\subsection*{The model}

\textbf{Student.} A wafer of diameter 200 mm sits on a turning platen, and its carrier hardly turns. If the wafer is pitched, I expect a pitching moment. Why should there be a roll moment from spin?

\textbf{Lecturer.} Because the mean spin of the two faces drives the slurry, and the platen supplies half of its own rate to that mean. Put the origin at the wafer centre, with $z$ upward from the pad, and count rotation as positive when counterclockwise seen from above. The film thickness is
\begin{equation}
h=h_0+ax .
\end{equation}
The tilt is fixed in the laboratory: the flat wafer face spins about its own normal, so $h$ does not change with time. We work to first order in $a$. The wafer turns at $\omega_w$, the platen at $\omega_p$, and
\begin{equation}
W=\frac{\omega_w+\omega_p}{2}.
\end{equation}

\textbf{Student.} The platen turns about its own centre, not about the wafer's.

\textbf{Lecturer.} If the platen centre is at $\mathbf c$, the pad velocity is $\omega_p\hat{\mathbf z}\times(\mathbf r-\mathbf c)$. The mean velocity of the two faces is therefore
\begin{equation}
\frac{\mathbf u_w+\mathbf u_p}{2}=W(-y,x)+\mathbf V,\qquad
\mathbf V=-\frac{\omega_p}{2}\,\hat{\mathbf z}\times\mathbf c .
\end{equation}
For a thin Newtonian film without inertia, $\mu\,\partial^2\mathbf u/\partial z^2=\nabla p$, where $p$ is independent of $z$. With no slip at the pad, $z=0$, and at the wafer, $z=h$,
\begin{equation}
\mathbf u=\frac{z(z-h)}{2\mu}\nabla p+\mathbf u_p\left(1-\frac zh\right)+\mathbf u_w\frac zh .
\end{equation}
Integration across the film gives the volume flux per unit width,
\begin{equation}
\mathbf q=-\frac{h^3}{12\mu}\nabla p+h\,\frac{\mathbf u_w+\mathbf u_p}{2}.
\end{equation}
The liquid is incompressible and the faces are impermeable, so
\begin{equation}
\frac{\partial h}{\partial t}+\nabla\cdot\mathbf q=0 .
\end{equation}
Pressure is measured from ambient, and $p=0$ at the rim $r=R$. These equations are linear in $p$ and the surface velocities, so the parts due to $W$ and $\mathbf V$ add.

\textbf{Student.} Then prove that the $\mathbf V$ part does not produce roll.

\textbf{Lecturer.} To first order its equation is $\nabla^2p_V=12\mu aV_x/h_0^3$, with the solution
\begin{equation}
p_V=-\frac{3\mu aV_x}{h_0^3}(R^2-r^2).
\end{equation}
This is even in $y$, so $\int y\,p_V\,dA=0$. From here on, $p$ means the spin part.

\subsection*{First derivation: solve for the pressure}

\textbf{Lecturer.} In the laboratory frame $\partial h/\partial t=0$. The flux carried by the spinning faces has divergence
\begin{equation}
\nabla\cdot\left[hW(-y,x)\right]=-Way ,
\end{equation}
because the velocity $W(-y,x)$ is itself free of divergence. Volume conservation becomes
\begin{equation}
\nabla\cdot\left(\frac{h^3}{12\mu}\nabla p\right)=-Way .
\end{equation}

\textbf{Student.} You still have $h^3$ inside the derivative.

\textbf{Lecturer.} The source vanishes at $a=0$, and so does $p$. Hence $p$ starts at order $a$, and the variation of $h^3$ enters at order $a^2$. At first order,
\begin{equation}
\nabla^2p=-\frac{12\mu Wa}{h_0^3}\,y .
\end{equation}
Try $p=Cy(R^2-r^2)$, which vanishes at the rim. Since $\nabla^2(yr^2)=8y$, the left side is $-8Cy$, so $C=3\mu Wa/(2h_0^3)$ and
\begin{equation}
p=\frac{3\mu Wa}{2h_0^3}\,y\,(R^2-r^2).
\end{equation}

\textbf{Student.} A successful guess might not be the right solution.

\textbf{Lecturer.} The difference between two solutions is harmonic and vanishes at the rim. By the maximum principle it is zero everywhere, so the guess is the solution.

The pressure is odd in $y$, so its net load is zero. It pushes the wafer upward, and a force $p\,dA$ at $y$ has moment $y\,p\,dA$ about the $x$ axis. With $y=r\sin\theta$,
\begin{equation}
M_x=\int y\,p\,dA
=\frac{3\mu Wa}{2h_0^3}\,\pi\int_0^R r^3(R^2-r^2)\,dr .
\end{equation}
The radial integral is $R^6/12$, hence
\begin{equation}
M_x=\frac{\pi\mu WaR^6}{8h_0^3}.
\end{equation}

\textbf{Student.} What does the sign mean?

\textbf{Lecturer.} Take $a>0$ and $W>0$. At $y>0$ the faces carry slurry toward negative $x$, into the thinner film. Pressure rises there and lifts that side. At $y<0$ the slurry is carried into the thicker film and the pressure falls. A slope along $x$ thus gives a moment about $x$: pitch drives roll.

\subsection*{Second derivation: a squeeze film and a moment balance}

\textbf{Student.} Convince me without guessing a pressure.

\textbf{Lecturer.} Go to a frame turning at $W$ about the $z$ axis. The wafer now turns at $(\omega_w-\omega_p)/2$ and the pad at the opposite rate. Their mean velocity is zero, so the faces carry no net flux. The tilt, however, turns backward in this frame. With axes that coincide with the laboratory axes at $t=0$,
\begin{equation}
h=h_0+a\,(x\cos Wt-y\sin Wt),\qquad
\left.\frac{\partial h}{\partial t}\right|_{t=0}=-Way .
\end{equation}
The wedge problem has become a squeeze problem: the film closes at $y>0$ and opens at $y<0$. To first order,
\begin{equation}
\mathbf q=-k\nabla p,\qquad k=\frac{h_0^3}{12\mu}.
\end{equation}
Multiply volume conservation by $y$ and integrate over a disc of radius $r<R$. The divergence theorem gives
\begin{equation}
\oint y\,q_r\,ds-\int q_y\,dA=-\int y\,\frac{\partial h}{\partial t}\,dA=\frac{\pi Wa r^4}{4}.
\end{equation}

\textbf{Student.} The left side still contains an unknown pressure field.

\textbf{Lecturer.} It contains one angular average of it. Define
\begin{equation}
f(r)=\frac1\pi\int_0^{2\pi}p\,\sin\theta\,d\theta .
\end{equation}
The rim term is $-k\pi r^2f'$. The area term follows from $\int\partial_yp\,dA=\oint p\sin\theta\,ds$, which gives $\int q_y\,dA=-k\pi rf$. Therefore
\begin{equation}
-k\pi\,(r^2f'-rf)=\frac{\pi Wa r^4}{4}.
\end{equation}
Since $r^2f'-rf=r^3(f/r)'$,
\begin{equation}
\left(\frac fr\right)'=-\frac{Wa\,r}{4k}=-\frac{3\mu Wa}{h_0^3}\,r .
\end{equation}
The roll moment needs this average alone. Integrate by parts, with $f(R)=0$ and $r^3f\to0$ at the centre:
\begin{equation}
M_x=\pi\int_0^Rr^2f\,dr
=-\frac\pi4\int_0^Rr^4\left(\frac fr\right)'dr
=\frac{3\pi\mu Wa}{4h_0^3}\int_0^Rr^5\,dr
=\frac{\pi\mu WaR^6}{8h_0^3}.
\end{equation}

\textbf{Student.} That is the moment. Does this route also recover the pressure and the zero load?

\textbf{Lecturer.} Integrate inward from the rim:
\begin{equation}
f=\frac{3\mu Wa}{2h_0^3}\,r\,(R^2-r^2).
\end{equation}
The source is proportional to $\sin\theta$. Every other angular harmonic of $p$ is unforced, regular at the centre and zero at the rim, so it vanishes. Thus $p=f\sin\theta$, which is the pressure found before. The load depends on the angular mean of $p$, one of the vanishing harmonics, so it is zero.

\subsection*{A model wafer}

\textbf{Student.} Give me a size for the nearly stationary carrier.

\textbf{Lecturer.} Take these assumed model values: viscosity 0.001 Pa s, central film thickness 0.05 mm, rise of the film thickness from centre to edge 0.005 mm, platen rate 6 rad/s and carrier rate 0.2 rad/s. Then $W$ is 3.10 rad/s and the roll moment is 0.487 N m. With the carrier stopped completely, it is 0.471 N m. On the line $x=0$ the spin pressure peaks at $y=R/\sqrt3$, where
\begin{equation}
p_{\max}=\frac{\mu WaR^3}{\sqrt3\,h_0^3},
\end{equation}
which is 716 Pa for the turning carrier.

The pressure solution of the first derivation, $p=3\mu Wa\,y(R^2-r^2)/(2h_0^3)$, is plotted along the line $x=0$ for this wafer of diameter 200 mm, with viscosity 0.001 Pa s, central film thickness 0.05 mm, centre-to-edge rise 0.005 mm and $W$ = 3.10 rad/s. The pressure is above ambient at $y>0$ and below it by the same amount at $-y$, so the net load cancels while both sides turn the wafer the same way about the $x$ axis.

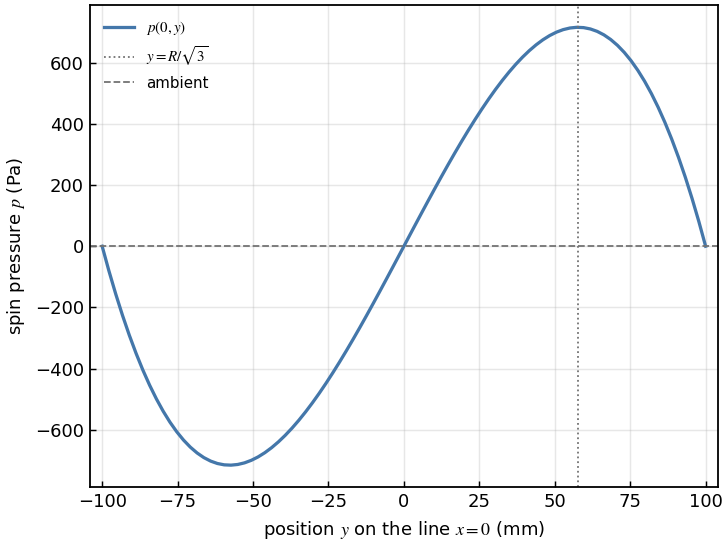

\textbf{Student.} So stopping the carrier does not stop the roll.

\textbf{Lecturer.} Correct: at $\omega_w=0$, $W=\omega_p/2$.

\subsection*{What each route assumes}

\textbf{Student.} Which premises do the routes share?

\textbf{Lecturer.} Both take a thin, incompressible Newtonian film of constant viscosity, no inertia, no slip, and smooth, rigid, impermeable faces. The pad is flat, liquid fills the whole gap, including the region below ambient pressure, and the rim is at ambient pressure. Both keep first order in $a$ and hold the tilt fixed in the laboratory.

\textbf{Student.} And separately?

\textbf{Lecturer.} The first route uses a steady thickness in the laboratory frame, a trial pressure and the uniqueness of the solution. The second uses a turning frame, so its neglect of inertia includes the centrifugal and Coriolis terms. It also needs a pressure smooth enough for the divergence theorem. Its moment needs no trial pressure; the full pressure needs the argument about harmonics.

\textbf{Student.} What if the tilt turns with the wafer instead?

\textbf{Lecturer.} Then a shared premise changes. At the instant when the slope lies along $x$, the laboratory thickness changes at the rate $\omega_way$. The total source is
\begin{equation}
\omega_way-Way=-\frac{\omega_p-\omega_w}{2}\,ay ,
\end{equation}
so $W$ is replaced by $(\omega_p-\omega_w)/2$ in the pressure and the moment.